\textbf{Question: How long does thermal runaway take just above the critical voltage?}

I model a niobium oxide threshold switch as a resistor with thermally activated conductance, heated by its own current and cooled in proportion to its temperature rise. Above a critical voltage the cool steady state disappears and the temperature runs away. If I apply a voltage step slightly above that value, how long is the delay? Linearising about the critical temperature gives a relaxation rate of zero, so I get no time scale from it. If the answer is to expand to second order, why should an expansion about one temperature give the time for the whole trip from ambient to runaway? And what changes if I keep the Arrhenius law instead of replacing it by a simple exponential?

\bigskip
\textbf{Answer}

For heating that grows exponentially with temperature, the delay is $\pi\tau_{\mathrm{th}}\sqrt{2/\varepsilon}$ to leading order, where $\tau_{\mathrm{th}}$ is the thermal time constant and $\varepsilon$ is the fraction by which $V^2$ exceeds its critical value. Below I obtain this from the second-order expansion, prove that the error stays bounded as $\varepsilon\to0$, and then repeat the argument for the Arrhenius law.

\subsection*{1. Premises}

\begin{enumerate}
\item The active region has a single temperature $T$ and a constant heat capacity $C$. It loses heat at the rate $(T-T_0)/R_{\mathrm{th}}$ to surroundings at $T_0$, with constant thermal resistance $R_{\mathrm{th}}$. The thermal time is $\tau_{\mathrm{th}}=R_{\mathrm{th}}C$.
\item The conductance is independent of the field and follows the temperature without lag, with a constant activation energy $E_a$:
\begin{equation}
G(T)=G_0\exp\left[\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].
\label{eq:G}
\end{equation}
Here $G_0$ is the conductance at $T_0$ and $k_B$ is Boltzmann's constant.
\item The device is at $T_0$ when a constant voltage $V$ is applied at $t=0$. The source has no series resistance and no current limit, and all the Joule heat enters the active region.
\end{enumerate}

The energy balance is then
\begin{equation}
C\frac{dT}{dt}=G(T)V^2-\frac{T-T_0}{R_{\mathrm{th}}}.
\label{eq:balance}
\end{equation}
Define a temperature scale $T_s$, a reduced temperature rise $\theta$, an activation parameter $\beta$ and a power factor $\delta$ by
\begin{equation}
T_s=\frac{k_BT_0^2}{E_a},\qquad
\theta=\frac{T-T_0}{T_s},\qquad
\beta=\frac{k_BT_0}{E_a},\qquad
\delta=\frac{R_{\mathrm{th}}G_0V^2}{T_s}.
\label{eq:scales}
\end{equation}
Since $T=T_0(1+\beta\theta)$, the exponent in \eqref{eq:G} is $\beta^{-1}[1-1/(1+\beta\theta)]=\theta/(1+\beta\theta)$. Multiplying \eqref{eq:balance} by $R_{\mathrm{th}}/T_s$ gives
\begin{equation}
\tau_{\mathrm{th}}\frac{d\theta}{dt}=\delta\exp\left(\frac{\theta}{1+\beta\theta}\right)-\theta,\qquad\theta(0)=0.
\label{eq:arr}
\end{equation}
Sections 2 to 6 use a fourth premise, the \emph{exponential law}: the exponent is replaced by its term linear in $\theta$, which is the limit $\beta\to0$ at fixed $\theta$ and $\delta$. The equation to solve is
\begin{equation}
\tau_{\mathrm{th}}\frac{d\theta}{dt}=\delta e^{\theta}-\theta,\qquad\theta(0)=0.
\label{eq:exp}
\end{equation}

\subsection*{2. The critical voltage and the delay integral}

A steady state of \eqref{eq:exp} satisfies $\delta=\theta e^{-\theta}$. The right side has the derivative $(1-\theta)e^{-\theta}$, so it rises from zero to a maximum at $\theta=1$ and then falls. The maximum defines the critical values
\begin{equation}
\theta_c=1,\qquad\delta_c=\frac1e,\qquad
V_c=\sqrt{\frac{T_s}{e\,R_{\mathrm{th}}G_0}},
\label{eq:crit}
\end{equation}
where $e$ is the base of the natural logarithm. For $0<\delta<\delta_c$ there are two steady states, and $\theta$ climbs from zero towards the lower one. At $\delta=\delta_c$ they merge. The derivative $\delta e^\theta-1$ of the right side of \eqref{eq:exp} vanishes at the merged state, which is the zero relaxation rate you found. For $\delta>\delta_c$ heating exceeds cooling at every temperature, and $\theta$ increases without bound.

Write
\begin{equation}
\delta=\delta_c(1+\varepsilon),\qquad
\varepsilon=\frac{V^2}{V_c^2}-1>0,\qquad u=\theta-1.
\label{eq:eps}
\end{equation}
Then $\delta e^\theta=(1+\varepsilon)e^u$, and \eqref{eq:exp} becomes
\begin{equation}
\tau_{\mathrm{th}}\frac{du}{dt}=(1+\varepsilon)e^u-1-u=\varepsilon e^u+D(u),\qquad D(u)=e^u-1-u.
\label{eq:u}
\end{equation}
The function $D$ vanishes at $u=0$ and is positive elsewhere, because the convex function $e^u$ lies above its tangent $1+u$. The rate is therefore positive and the variables can be separated. Define the runaway delay $t_d$ as the time to go from $\theta=0$, that is $u=-1$, to infinite $\theta$:
\begin{equation}
\frac{t_d}{\tau_{\mathrm{th}}}=\int_{-1}^{\infty}\frac{du}{(1+\varepsilon)e^u-1-u}.
\label{eq:td}
\end{equation}
The integrand decays like $e^{-u}$ at large $u$, so $t_d$ is finite for each $\varepsilon>0$.

\subsection*{3. The second-order expansion}

Near $u=0$ the rate in \eqref{eq:u} is
\begin{equation}
\varepsilon+\frac{u^2}{2}+\varepsilon u+\frac{u^3}{6}+\dots
\label{eq:series}
\end{equation}
The first two terms are comparable when $u$ is of order $\sqrt\varepsilon$. In that range both are of order $\varepsilon$, while the next two are of order $\varepsilon^{3/2}$. Keeping the first two gives
\begin{equation}
\tau_{\mathrm{th}}\frac{du}{dt}=\varepsilon+\frac{u^2}{2},\qquad
u(t)=\sqrt{2\varepsilon}\,\tan\left(\sqrt{\frac{\varepsilon}{2}}\;\frac{t-t_0}{\tau_{\mathrm{th}}}\right),
\label{eq:tan}
\end{equation}
where $t_0$ is the moment at which $u$ passes through zero. Differentiating the solution confirms it, since both sides of the differential equation become $\varepsilon(1+\tan^2)$.

The tangent runs from $-\infty$ to $+\infty$ while its argument advances by $\pi$. The passage therefore takes the time
\begin{equation}
\tau_{\mathrm{th}}\int_{-\infty}^{\infty}\frac{du}{\varepsilon+u^2/2}=\pi\tau_{\mathrm{th}}\sqrt{\frac2\varepsilon}.
\label{eq:lead}
\end{equation}
Half of this time is spent in the window $|u|<\sqrt{2\varepsilon}$, where the argument lies between $-\pi/4$ and $\pi/4$. This accounts for the exponent: a temperature interval of order $\sqrt\varepsilon$ is crossed at a speed of order $\varepsilon/\tau_{\mathrm{th}}$.

Equation \eqref{eq:lead} uses the parabola at all $u$, including values at which it differs from the true rate. It remains to show that this does not change the leading term.

\subsection*{4. Why the expansion gives the whole delay}

A change of variable turns the denominator of \eqref{eq:td} into a parabola with nothing dropped. First factor it:
\begin{equation}
(1+\varepsilon)e^u-1-u=e^u\left[\varepsilon+1-(1+u)e^{-u}\right].
\label{eq:factor}
\end{equation}
The combination $1-(1+u)e^{-u}$ equals $e^{-u}D(u)$ and is non-negative. We may thus define a real variable $w$, with the same sign as $u$, by
\begin{equation}
\frac{w^2}{2}=1-(1+u)e^{-u}=\frac{u^2}{2}-\frac{u^3}{3}+\frac{u^4}{8}-\dots
\label{eq:w}
\end{equation}
Differentiation gives $w\,dw=u\,e^{-u}\,du$, so $dw/du>0$ for $u\ne0$. Near zero, $w=u\sqrt{1-2u/3+\dots}$ is analytic with unit slope, and its inverse is
\begin{equation}
u=w+\frac{w^2}{3}+O(w^3).
\label{eq:inv}
\end{equation}
The map is therefore smooth and increasing throughout. The term $(1+u)e^{-u}$ vanishes both at $u=-1$ and as $u\to\infty$, so the range of integration becomes the symmetric interval $-\sqrt2\le w<\sqrt2$. Using $e^{-u}du=(w/u)\,dw$,
\begin{equation}
\frac{t_d}{\tau_{\mathrm{th}}}=\int_{-\sqrt2}^{\sqrt2}\frac{g(w)\,dw}{\varepsilon+w^2/2},\qquad
g(w)=\frac{w}{u(w)}=1-\frac w3+O(w^2).
\label{eq:g}
\end{equation}
The weight $g$ is independent of $\varepsilon$. It tends to zero at the upper end and is continuous on the closed interval.

The denominator is even in $w$, so the odd part of $g$ integrates to zero. We may replace $g$ by its even part $g_e(w)=[g(w)+g(-w)]/2$, which is $1+O(w^2)$. Writing $g_e=1+(g_e-1)$ and integrating the first term gives
\begin{equation}
\frac{t_d}{\tau_{\mathrm{th}}}=2\sqrt{\frac2\varepsilon}\,\arctan\frac1{\sqrt\varepsilon}+Q(\varepsilon),\qquad
Q(\varepsilon)=\int_{-\sqrt2}^{\sqrt2}\frac{g_e(w)-1}{\varepsilon+w^2/2}\,dw.
\label{eq:split}
\end{equation}
With $\arctan(1/x)=\pi/2-\arctan x$ for $x>0$, this is
\begin{equation}
\frac{t_d}{\tau_{\mathrm{th}}}=\pi\sqrt{\frac2\varepsilon}-2\sqrt2\,\frac{\arctan\sqrt\varepsilon}{\sqrt\varepsilon}+Q(\varepsilon).
\label{eq:three}
\end{equation}

The second term is at most $2\sqrt2$ in magnitude, because $\arctan x\le x$. For the third, note that $(g_e-1)/w^2$ has a finite limit at $w=0$ and is continuous on the rest of the closed interval. Hence there is a constant $M$ with $|g_e-1|\le Mw^2$. The integrand of $Q$ is then bounded in magnitude by $2M$, whatever the value of $\varepsilon$, and $|Q|\le4\sqrt2\,M$. Both corrections stay bounded while the first term diverges, which proves
\begin{equation}
\boxed{\;t_d=\pi\tau_{\mathrm{th}}\sqrt{\frac2\varepsilon}+O(\tau_{\mathrm{th}})\qquad(\varepsilon\to0^+).\;}
\label{eq:result}
\end{equation}
The relative error of the leading term is of order $\sqrt\varepsilon$.

The leading term is also insensitive to how runaway is defined. Suppose the clock is stopped at a fixed finite temperature, corresponding to $u_f>0$. The rate in \eqref{eq:u} exceeds $D(u)$, so the omitted time is less than $\tau_{\mathrm{th}}\int_{u_f}^\infty du/D(u)$, which is finite and independent of $\varepsilon$. The same comparison applies if the clock starts at a fixed $u$ between $-1$ and $0$. Any fixed start below the critical temperature and any fixed end above it thus give the same leading term.

\subsection*{5. The first correction}

The bounded remainder in \eqref{eq:three} has a limit $c_0$. Since the integrand of $Q$ is bounded by $2M$, the dominated convergence theorem allows us to set $\varepsilon=0$ in it:
\begin{equation}
c_0=-2\sqrt2+\int_{-\sqrt2}^{\sqrt2}\frac{2(g_e-1)}{w^2}\,dw
=\lim_{a\to0^+}\left[\int_{a<|w|<\sqrt2}\frac{2g}{w^2}\,dw-\frac4a\right].
\label{eq:c0w}
\end{equation}
The second form follows because the integral of $2/w^2$ over $a<|w|<\sqrt2$ is $4/a-2\sqrt2$.

Now return to $u$, using $2g\,dw/w^2=du/D(u)$. By \eqref{eq:inv} the cuts lie at $u=\pm a+a^2/3+O(a^3)$, where $1/D=2/a^2+O(1/a)$. Moving them to $u=\pm a$ adds $2/3+O(a)$ on the positive side and removes $2/3+O(a)$ on the negative side, so the limit is unchanged. Folding $-1<u<-a$ onto $a<u<1$ and writing $4/a=4+\int_a^1 4\,du/u^2$ gives
\begin{equation}
c_0=\int_0^1\left[\frac1{D(u)}+\frac1{D(-u)}-\frac4{u^2}\right]du-4+\int_1^\infty\frac{du}{D(u)}.
\label{eq:c0}
\end{equation}
The bracket tends to $1/9$ as $u\to0$, so both integrals converge. Numerical quadrature gives $c_0=$ −3.110, and
\begin{equation}
t_d=\tau_{\mathrm{th}}\left[\pi\sqrt{\frac2\varepsilon}+c_0+o(1)\right].
\label{eq:two}
\end{equation}
Because $c_0$ is negative, the leading term overestimates the delay near threshold.

\subsection*{6. In terms of voltage and pulse length}

Let $V=V_c(1+\eta)$. Then $\varepsilon=2\eta+\eta^2$ and $\sqrt{2/\varepsilon}=\eta^{-1/2}(1+\eta/2)^{-1/2}$, so \eqref{eq:result} becomes
\begin{equation}
t_d=\pi\tau_{\mathrm{th}}\sqrt{\frac{V_c}{V-V_c}}+O(\tau_{\mathrm{th}}).
\label{eq:volt}
\end{equation}
A rectangular pulse of length $t_p$ produces runaway if $t_d\le t_p$. The integrand of \eqref{eq:td} decreases as $\varepsilon$ increases, so this condition sets a minimum amplitude $V_p$. Solving \eqref{eq:volt} with $t_d=t_p$ for long pulses gives
\begin{equation}
\frac{V_p-V_c}{V_c}=\left(\frac{\pi\tau_{\mathrm{th}}}{t_p}\right)^2\left[1+O\!\left(\frac{\tau_{\mathrm{th}}}{t_p}\right)\right].
\label{eq:pulse}
\end{equation}

\subsection*{7. Keeping the Arrhenius law}

Now drop the fourth premise and return to \eqref{eq:arr}. Put $h(\theta)=\exp[\theta/(1+\beta\theta)]$ and $m(\theta)=\theta/h(\theta)$, so that steady states satisfy $\delta=m(\theta)$. The extrema of $m$ follow from
\begin{equation}
\frac{d\ln m}{d\theta}=\frac1\theta-\frac1{(1+\beta\theta)^2}=0.
\label{eq:dm}
\end{equation}
With $s=1+\beta\theta=T/T_0$, this says $\theta=s^2$, and hence $\beta s^2-s+1=0$. The roots are
\begin{equation}
s_\pm=\frac{1\pm\sqrt{1-4\beta}}{2\beta}.
\label{eq:s}
\end{equation}
We require $\beta<1/4$, that is $E_a>4k_BT_0$, so that they are real and distinct. Then $m$ rises to a maximum at $s_-^2$, falls to a minimum at $s_+^2$, and rises again. The cool steady state ends at the maximum, where the exponent of $h$ is $s_-^2/s_-=s_-$. The critical values are
\begin{equation}
\theta_A=s_-^2,\qquad\delta_A=s_-^2e^{-s_-},\qquad
V_A=\sqrt{\frac{\delta_AT_s}{R_{\mathrm{th}}G_0}}.
\label{eq:critA}
\end{equation}
In this section $\varepsilon$ is measured from this threshold: $\delta=\delta_A(1+\varepsilon)$.

Since $h<e^{1/\beta}$, the heating is bounded and the temperature does not diverge. We therefore define the delay $t_A$ as the time to reach a fixed $\theta_f$ with $s_-^2<\theta_f<s_+^2$. Factoring the rate as before,
\begin{equation}
\frac{t_A}{\tau_{\mathrm{th}}}=\int_0^{\theta_f}\frac{d\theta}{\delta h-\theta}
=\int_0^{\theta_f}\frac{d\theta}{\delta_Ah\,[\varepsilon+1-m/\delta_A]}.
\label{eq:tA}
\end{equation}
Define $w^2/2=1-m/\delta_A$, with $w$ of the same sign as $\theta-\theta_A$. This variable increases with $\theta$ over the whole range. The integrand takes the form in \eqref{eq:g}, with the new weight $g_A=(d\theta/dw)/(\delta_Ah)$.

On a symmetric interval about $w=0$, the argument of Section 4 gives $g_A(0)\,\pi\sqrt{2/\varepsilon}$ plus a bounded remainder. Outside that interval $|w|$ is bounded away from zero, so the rest of the integral is bounded too.

To find $g_A(0)$, expand about the maximum of $m$: $w^2\simeq\kappa(\theta-\theta_A)^2$, with
\begin{equation}
\kappa=-\left.\frac{d^2\ln m}{d\theta^2}\right|_{\theta_A}
=\frac1{s_-^4}-\frac{2\beta}{s_-^3}
=\frac{1-2\beta s_-}{\theta_A^2}
=\frac{\sqrt{1-4\beta}}{\theta_A^2}.
\label{eq:kappa}
\end{equation}
At $w=0$ we have $d\theta/dw=\kappa^{-1/2}$ and $\delta_Ah=\theta_A$. Thus $g_A(0)=(1-4\beta)^{-1/4}$, and for fixed $\beta$ and $\theta_f$,
\begin{equation}
t_A=\frac{\pi\tau_{\mathrm{th}}}{(1-4\beta)^{1/4}}\sqrt{\frac2\varepsilon}+O(\tau_{\mathrm{th}})\qquad(\varepsilon\to0^+).
\label{eq:resultA}
\end{equation}
The Arrhenius law keeps the inverse square root and changes the threshold and the prefactor. As $\beta\to0$, $s_-\to1$ and we recover \eqref{eq:crit} and the leading term of \eqref{eq:result}.

\subsection*{8. Numerical illustration}

Take a model of a niobium oxide threshold switch at $T_0=$ 300 K. Its parameters are assumed round values, so the results belong to the model and not to the material: $E_a=$ 0.25 eV, $G_0=$ 0.01 mA/V, $R_{\mathrm{th}}=$ 1000 K/mW and $\tau_{\mathrm{th}}=$ 10 ns. They give $T_s=$ 31.0 K and $\beta=$ 0.103, which is below $1/4$.

With the exponential law the critical voltage is $V_c=$ 1.068 V and the critical temperature is 331.0 K. With the Arrhenius law they are $V_A=$ 1.132 V and 339.8 K, and the prefactor $(1-4\beta)^{-1/4}$ is 1.143. For that law we stop the clock at an assumed temperature of 600 K, which lies between the critical temperature and $s_+T_0=$ 2561 K, as required.

The table lists delays in ns at three overdrives $\eta$, each measured from the critical voltage of the law concerned. The columns headed ``integral'' are numerical quadratures.

\begin{center}
\begin{tabular}{c|ccc|cc}
 & \multicolumn{3}{c|}{exponential law} & \multicolumn{2}{c}{Arrhenius law}\\
$\eta$ (\%) & leading \eqref{eq:result} & two terms \eqref{eq:two} & integral \eqref{eq:td} & leading \eqref{eq:resultA} & integral \eqref{eq:tA}\\
\hline
0.01 & 3141.5 & 3110.4 & 3110.5 & 3590.0 & 3555.4\\
0.1 & 993.2 & 962.1 & 962.3 & 1135.0 & 1100.4\\
1 & 313.4 & 282.3 & 283.0 & 358.1 & 323.9
\end{tabular}
\end{center}

The threshold $V_A$ lies 6.0\% above $V_c$, which is more than any overdrive in the table. The voltages used for the exponential law would therefore leave the Arrhenius model in its cool steady state, so $\varepsilon$ must be measured from the threshold of the law being used.

For the exponential law, the leading term exceeds the integral by 11\% at the largest overdrive and by 1.0\% at the smallest. Adding $c_0$ reduces the error at the largest overdrive to 0.24\%. At the smallest overdrive, 0.11 mV above $V_c$, the model switch runs away after 3110 ns, or 311 thermal time constants.

Compared with the delay integral for the exponential law, the leading term is too long and the two-term form slightly too short, and both approach the integral, with its slope of $-1/2$ on logarithmic axes, as the overdrive $\eta$ decreases. The figure shows this for $\tau_{\mathrm{th}}=$ 10 ns, extending to overdrives beyond those of the table, where the two-term form also begins to fail. The Arrhenius delay, for $\beta=$ 0.103 with the clock stopped at 600 K and $\eta$ measured from $V_A$, approaches the same slope and is longer by a factor that tends to 1.143 at threshold.

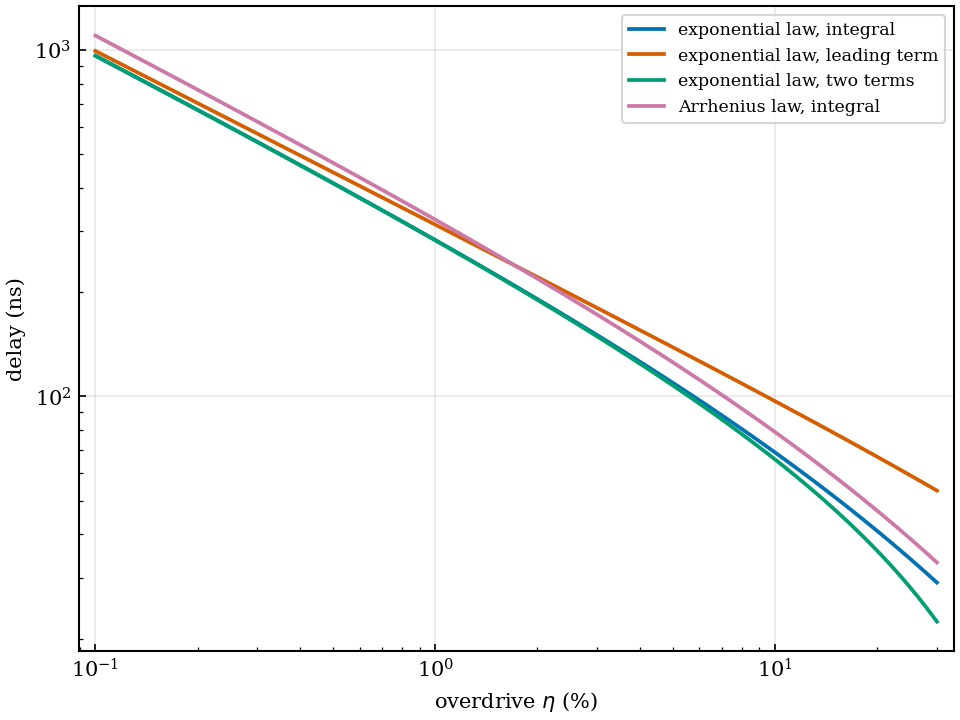

